# Residual thickness error of planetary rotation after a finite run

A planetary carrier moves each wafer point through a pattern of high and low flux. If the run stops partway through the pattern, part of the variation remains in the film. This tutorial derives an upper bound on that remainder, identifies the part that no run time removes, and applies both results to a TiO2 optical layer.

## 1. Premises and conventions

**Motion.** The carrier arm turns at constant angular speed $W>0$. The wafer spins about its own axis at constant angular speed $w>0$, measured relative to the arm. For a wafer point at azimuth $\psi$ on a circle of radius $r$ about the wafer centre, the two angles are

$$\alpha(t)=\alpha_0+Wt,\qquad \beta(t)=\beta_0+\psi+wt .$$

The gear ratio is $g=w/W$.

**Growth.** The source is steady, and the local growth rate is proportional to the arriving flux with a constant factor. The growth rate at the point is then a function $F(\alpha,\beta)$ that has period $2\pi$ in each angle. Deposition starts at $t=0$ and stops at $t=T$.

**Harmonics.** Let $F$ have an absolutely convergent Fourier series with coefficients $c_{mk}$, where $m$ and $k$ are integers. Its mean over both angles is $R_0=c_{00}>0$. Because $F$ is real, $c_{-m,-k}$ is the complex conjugate of $c_{mk}$, so the two terms combine into one cosine. Keep one member of each pair $\pm(m,k)$ and define

$$a_{mk}=\frac{2|c_{mk}|}{R_0}\ge 0 .$$

The relative flux along the path is then

$$\frac{F}{R_0}=1+\sum_{(m,k)}a_{mk}\cos(\nu_{mk}t+\varphi_{mk}),\qquad \nu_{mk}=mW+kw,$$

with $\sum a_{mk}<\infty$. The phase is

$$\varphi_{mk}=m\alpha_0+k(\beta_0+\psi)+\arg c_{mk}.$$

Two consequences follow from these definitions:

- The amplitudes $a_{mk}$ belong to the function $F$. They do not depend on the speeds $W$ and $w$.
- Points on the same wafer circle share $R_0$ and all $a_{mk}$. They differ in the phases, through $k\psi$.

If the spin is described by the orientation in the room, $\gamma=\alpha+\beta$, then $m\alpha+k\beta=(m-k)\alpha+k\gamma$. The labels change, but the frequency $\nu_{mk}$ of each term stays the same.

**Error.** The thickness is $h(T)=\int_0^T F\,dt$. The relative error with respect to the angular mean is

$$e(T)=\frac{h(T)}{R_0T}-1 .$$

This quantity describes incomplete averaging. A difference in $R_0$ between circles of different radius is a separate contribution to non-uniformity.

## 2. How a source geometry creates the harmonics

Take a small source at distance $s$ from the orbit axis and a wafer plane at height $H$ above it, perpendicular to that axis. Let the wafer centre orbit at radius $R$. With the source on the $x$ axis, the horizontal coordinates of the wafer point are

$$x=R\cos\alpha+r\cos(\alpha+\beta),\qquad y=R\sin\alpha+r\sin(\alpha+\beta).$$

The squared distance $d^2=(x-s)^2+y^2+H^2$ becomes, after expanding the squares,

$$d^2=D^2+2Rr\cos\beta-2Rs\cos\alpha-2rs\cos(\alpha+\beta),$$

$$D^2=H^2+R^2+r^2+s^2 .$$

For cosine emission from a source surface parallel to the wafer plane, the emission and incidence factors are both $H/d$, and the spreading factor is $1/d^2$. Hence $F\propto H^2/d^4$. Write $d^2=D^2(1+u)$. For $|u|<1$,

$$\frac{1}{d^4}=\frac{1}{D^4}\left(1-2u+3u^2-4u^3+5u^4-\dots\right).$$

The term linear in $u$ supplies the harmonics $(1,0)$, $(0,1)$ and $(1,1)$. Higher powers supply sums and differences of these labels. For example, $u^4$ contains the product

$$\cos^3\alpha\cos\beta=\tfrac18\left[3\cos(\alpha+\beta)+3\cos(\alpha-\beta)+\cos(3\alpha+\beta)+\cos(3\alpha-\beta)\right].$$

Its last term has the label $(3,-1)$ and the frequency $3W-w$. This frequency is small when the gear ratio is close to 3, which matters in the illustration below.

## 3. Time average of one harmonic

Take one harmonic and drop its indices. For $\nu\ne0$, direct integration gives

$$\int_0^T\cos(\nu t+\varphi)\,dt=\frac{\sin(\nu T+\varphi)-\sin\varphi}{\nu}.$$

The identity $\sin A-\sin B=2\sin\frac{A-B}{2}\cos\frac{A+B}{2}$, with $A=\nu T+\varphi$ and $B=\varphi$, turns this into

$$\int_0^T\cos(\nu t+\varphi)\,dt=\frac{2}{\nu}\sin\frac{\nu T}{2}\cos\left(\frac{\nu T}{2}+\varphi\right).$$

Multiply by $a/T$ to obtain the contribution to the relative error:

$$e_\nu(T)=\frac{2a}{\nu T}\sin\frac{\nu T}{2}\cos\left(\frac{\nu T}{2}+\varphi\right).$$

Sine and cosine each have magnitude at most 1, so

$$|e_\nu(T)|\le\frac{2a}{|\nu|T}.$$

A time average cannot exceed the largest magnitude of the averaged function, so $|e_\nu(T)|\le a$ holds as well.

**The factor 2 cannot be reduced.** Choose $\nu>0$, $\nu T=\pi$ and $\varphi=-\pi/2$. Then $\sin(\nu T/2)=1$ and $\cos(\nu T/2+\varphi)=1$, and the contribution equals $2a/(\nu T)$. The run has collected one positive half-wave with nothing to cancel it.

For $\nu=0$ the integrand is the constant $\cos\varphi$, and

$$e_0(T)=a\cos\varphi\qquad\text{for every }T.$$

This is a resonant term. Its contribution does not change with run time.

## 4. The bound for the complete flux

The series of amplitudes converges, so the cosine series converges uniformly in time and may be integrated term by term. Separate the resonant terms from the others:

$$e(T)=A+\sum_{\nu_{mk}\ne0}\frac{2a_{mk}}{\nu_{mk}T}\sin\frac{\nu_{mk}T}{2}\cos\left(\frac{\nu_{mk}T}{2}+\varphi_{mk}\right),$$

$$A=\sum_{\nu_{mk}=0}a_{mk}\cos\varphi_{mk}.$$

The triangle inequality and the bound of Section 3 give the main result:

$$\boxed{\;|e(T)-A|\le\sum_{\nu_{mk}\ne0}\frac{2a_{mk}}{T\,|mW+kw|}\;}$$

If the sum on the right diverges, the inequality carries no information. If it converges, define the time

$$S=\sum_{\nu_{mk}\ne0}\frac{2a_{mk}}{|mW+kw|},$$

so that $|e(T)-A|\le S/T$.

**Long runs.** Each non-resonant contribution tends to zero as $T$ grows, and its magnitude stays below $a_{mk}$. Choose finitely many terms such that the amplitudes of all the others add up to less than a chosen small number. The finite part tends to zero and the rest stays below that number. Therefore $e(T)\to A$, even if $S$ is infinite. The long-run growth rate at the point is $R_0(1+A)$.

**Absolute thickness.** Multiplying by $R_0T$ gives

$$|h(T)-R_0(1+A)T|\le R_0S .$$

The right-hand side does not contain $T$. The thickness left over from incomplete averaging stays within a fixed band, and the bound on its relative size falls as $1/T$.

**Required run time.** Let $A_{\max}=\sum_{\nu_{mk}=0}a_{mk}$, and let $\varepsilon>A_{\max}$ be the permitted relative error. Since $|e(T)|\le A_{\max}+S/T$, the condition

$$T\ge\frac{S}{\varepsilon-A_{\max}}$$

is sufficient.

**Faster rotation.** Multiplying both speeds by the same factor $b>0$ multiplies every $\nu_{mk}$ by $b$. The time $S$ is divided by $b$, while the set of resonant terms stays the same. Higher speed at a fixed gear ratio therefore lowers the bound on the non-resonant error and leaves $A_{\max}$ unchanged.

## 5. What a resonance prints on the wafer

A resonant term with $k=0$ would need $mW=0$, hence $m=0$, and that is the mean already split off. So each resonant term has $k\ne0$. Its phase contains $k\psi$, and its contribution on a wafer circle is

$$a_{mk}\cos(k\psi+\text{constant}).$$

This is a thickness wave with $|k|$ maxima around the circle. It has amplitude $a_{mk}R_0T$ and peak-to-valley height $2a_{mk}R_0T$. Both grow in proportion to the film thickness.

## 6. Rational gear ratios

Let $g=p/q$ with positive integers $p$ and $q$ that have no common factor. Then

$$\nu_{mk}=\frac{W}{q}\,(mq+kp).$$

The bracket is an integer, and three results follow.

**Smallest frequency.** A non-resonant term has $|mq+kp|\ge1$, so $|\nu_{mk}|\ge W/q$. With $N=WT/(2\pi)$ orbits in the run, the main result implies the simpler bound

$$|e(T)-A|\le\frac{q}{\pi N}\sum_{\nu_{mk}\ne0}a_{mk}.$$

It requires the sum of the amplitudes but not the individual frequencies.

**Location of the resonances.** Resonance requires $mq=-kp$. Since $q$ divides $kp$ and shares no factor with $p$, it divides $k$. The resonant labels are therefore the non-zero multiples of $(p,-q)$. A ratio with small $p$ and $q$ places a resonance at low harmonic order.

**Common period.** After the time

$$T_c=\frac{2\pi q}{W}$$

the arm has made $q$ turns and the wafer $p$ turns relative to it. For a run $T=nT_c$ with a positive integer $n$,

$$\sin\frac{\nu_{mk}T}{2}=\sin\left[\pi n(mq+kp)\right]=0 .$$

All non-resonant contributions vanish and $e(T)=A$.

If the run ends a time $\tau$ later, at $T=nT_c+\tau$, then $|\sin(\nu_{mk}T/2)|=|\sin(\nu_{mk}\tau/2)|$. Bounding the remaining cosine by 1 gives

$$|e(T)-A|\le\sum_{\nu_{mk}\ne0}\frac{2a_{mk}}{|\nu_{mk}|\,(nT_c+\tau)}\left|\sin\frac{\nu_{mk}\tau}{2}\right|.$$

This form uses the stopping time, whereas the main result holds without knowledge of where in the pattern the run stops.

## 7. Numerical illustration: a TiO2 optical layer

The layer grows for $T=$ 600 s at an orbit speed of 20 rpm and a gear ratio of 2.7. The orbit speed is $W=$ 2.09 rad/s, and the run contains 200 orbits. An assumed mean rate $R_0=$ 0.2 nm/s gives a mean thickness of 120 nm.

The model flux at one wafer point has the six harmonics listed below, with assumed amplitudes. All other amplitudes are set to zero. The thickness errors that follow are therefore those of this model.

| $(m,k)$ | assumed $a_{mk}$ | $\lvert m+kg\rvert$ | $2a_{mk}/(T\lvert\nu_{mk}\rvert)$ |
|---|---|---|---|
| $(1,0)$ | 0.30 | 1 | 4.77 × 10⁻⁴ |
| $(0,1)$ | 0.08 | 2.7 | 4.72 × 10⁻⁵ |
| $(1,1)$ | 0.05 | 3.70 | 2.15 × 10⁻⁵ |
| $(2,0)$ | 0.04 | 2 | 3.18 × 10⁻⁵ |
| $(3,-1)$ | 0.004 | 0.300 | 2.12 × 10⁻⁵ |
| $(27,-10)$ | 10⁻⁵ | 0 | resonant |

**Bound without knowledge of the stopping point.** Adding the five non-resonant entries gives

$$|e(T)-A|\le$$ 5.99 × 10⁻⁴.

The corresponding time is $S=$ 0.360 s, and the thickness band is $R_0S=$ 0.0719 nm. The simpler bound of Section 6, with $q=10$, gives 0.00754, which is larger.

The harmonic $(3,-1)$ shows the effect of a small frequency. It supplies a fraction 0.00844 of the non-resonant amplitude sum, but a fraction 0.0354 of the bound.

**Resonant part.** The gear ratio equals $27/10$, so the lowest resonance is $(27,-10)$. It adds at most 10⁻⁵ to the magnitude of the relative error, or 0.00120 nm, in a wave with ten maxima around the wafer circle.

**Run time for a tolerance.** For an assumed permitted error $\varepsilon=$ 10⁻³, the sufficient run time is $S/(\varepsilon-A_{\max})=$ 363 s. The planned run is longer and meets this tolerance.

**Stopping exactly on time.** The common period is $T_c=$ 30 s, and the planned run contains 20 of them. At exactly 600 s the five non-resonant contributions vanish, and the resonant part remains.

**Stopping late.** Let the shutter close an assumed $\tau=$ 1.5 s after the planned end. With the phases chosen so that each non-resonant contribution takes its largest value, their sum is 5.38 × 10⁻⁴. This stays below the general bound and corresponds to 0.0647 nm.

**Changing the gear ratio to 3.** The amplitudes keep their values, because they belong to $F$. The harmonic $(3,-1)$ now has zero frequency and becomes resonant. The common period is one orbit, so the other five contributions vanish at 600 s. What remains is a thickness wave with one maximum around the wafer circle and a relative amplitude of 0.004. Its amplitude is 0.480 nm and its peak-to-valley height is 0.960 nm. This relative amplitude exceeds the entire non-resonant bound found for the gear ratio 2.7, and a longer run at ratio 3 does not reduce it.

At a gear ratio of 2.7 the error bound keeps falling with run time and drops below the permitted error, whereas at ratio 3 it levels off at the resonant amplitude 0.004, above that tolerance. The curves show $A_{\max}+S/T$ for the two ratios, with the orbit speed held at 20 rpm and the amplitudes fixed at the values in the table.

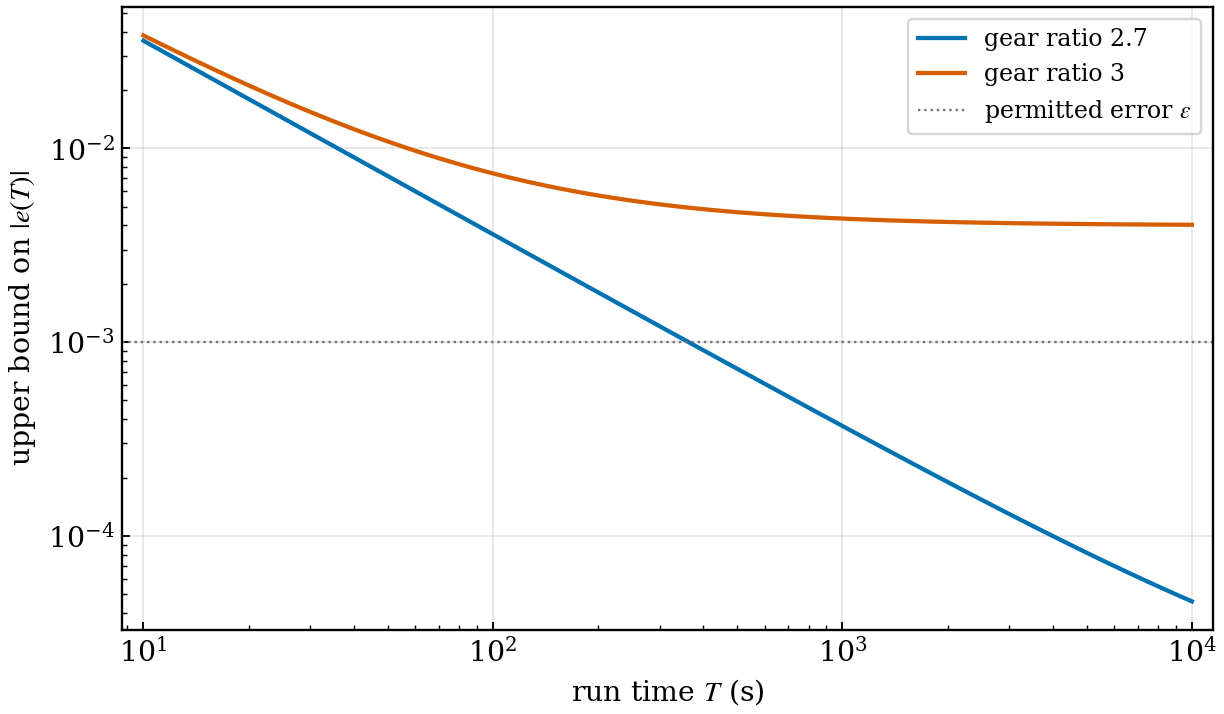

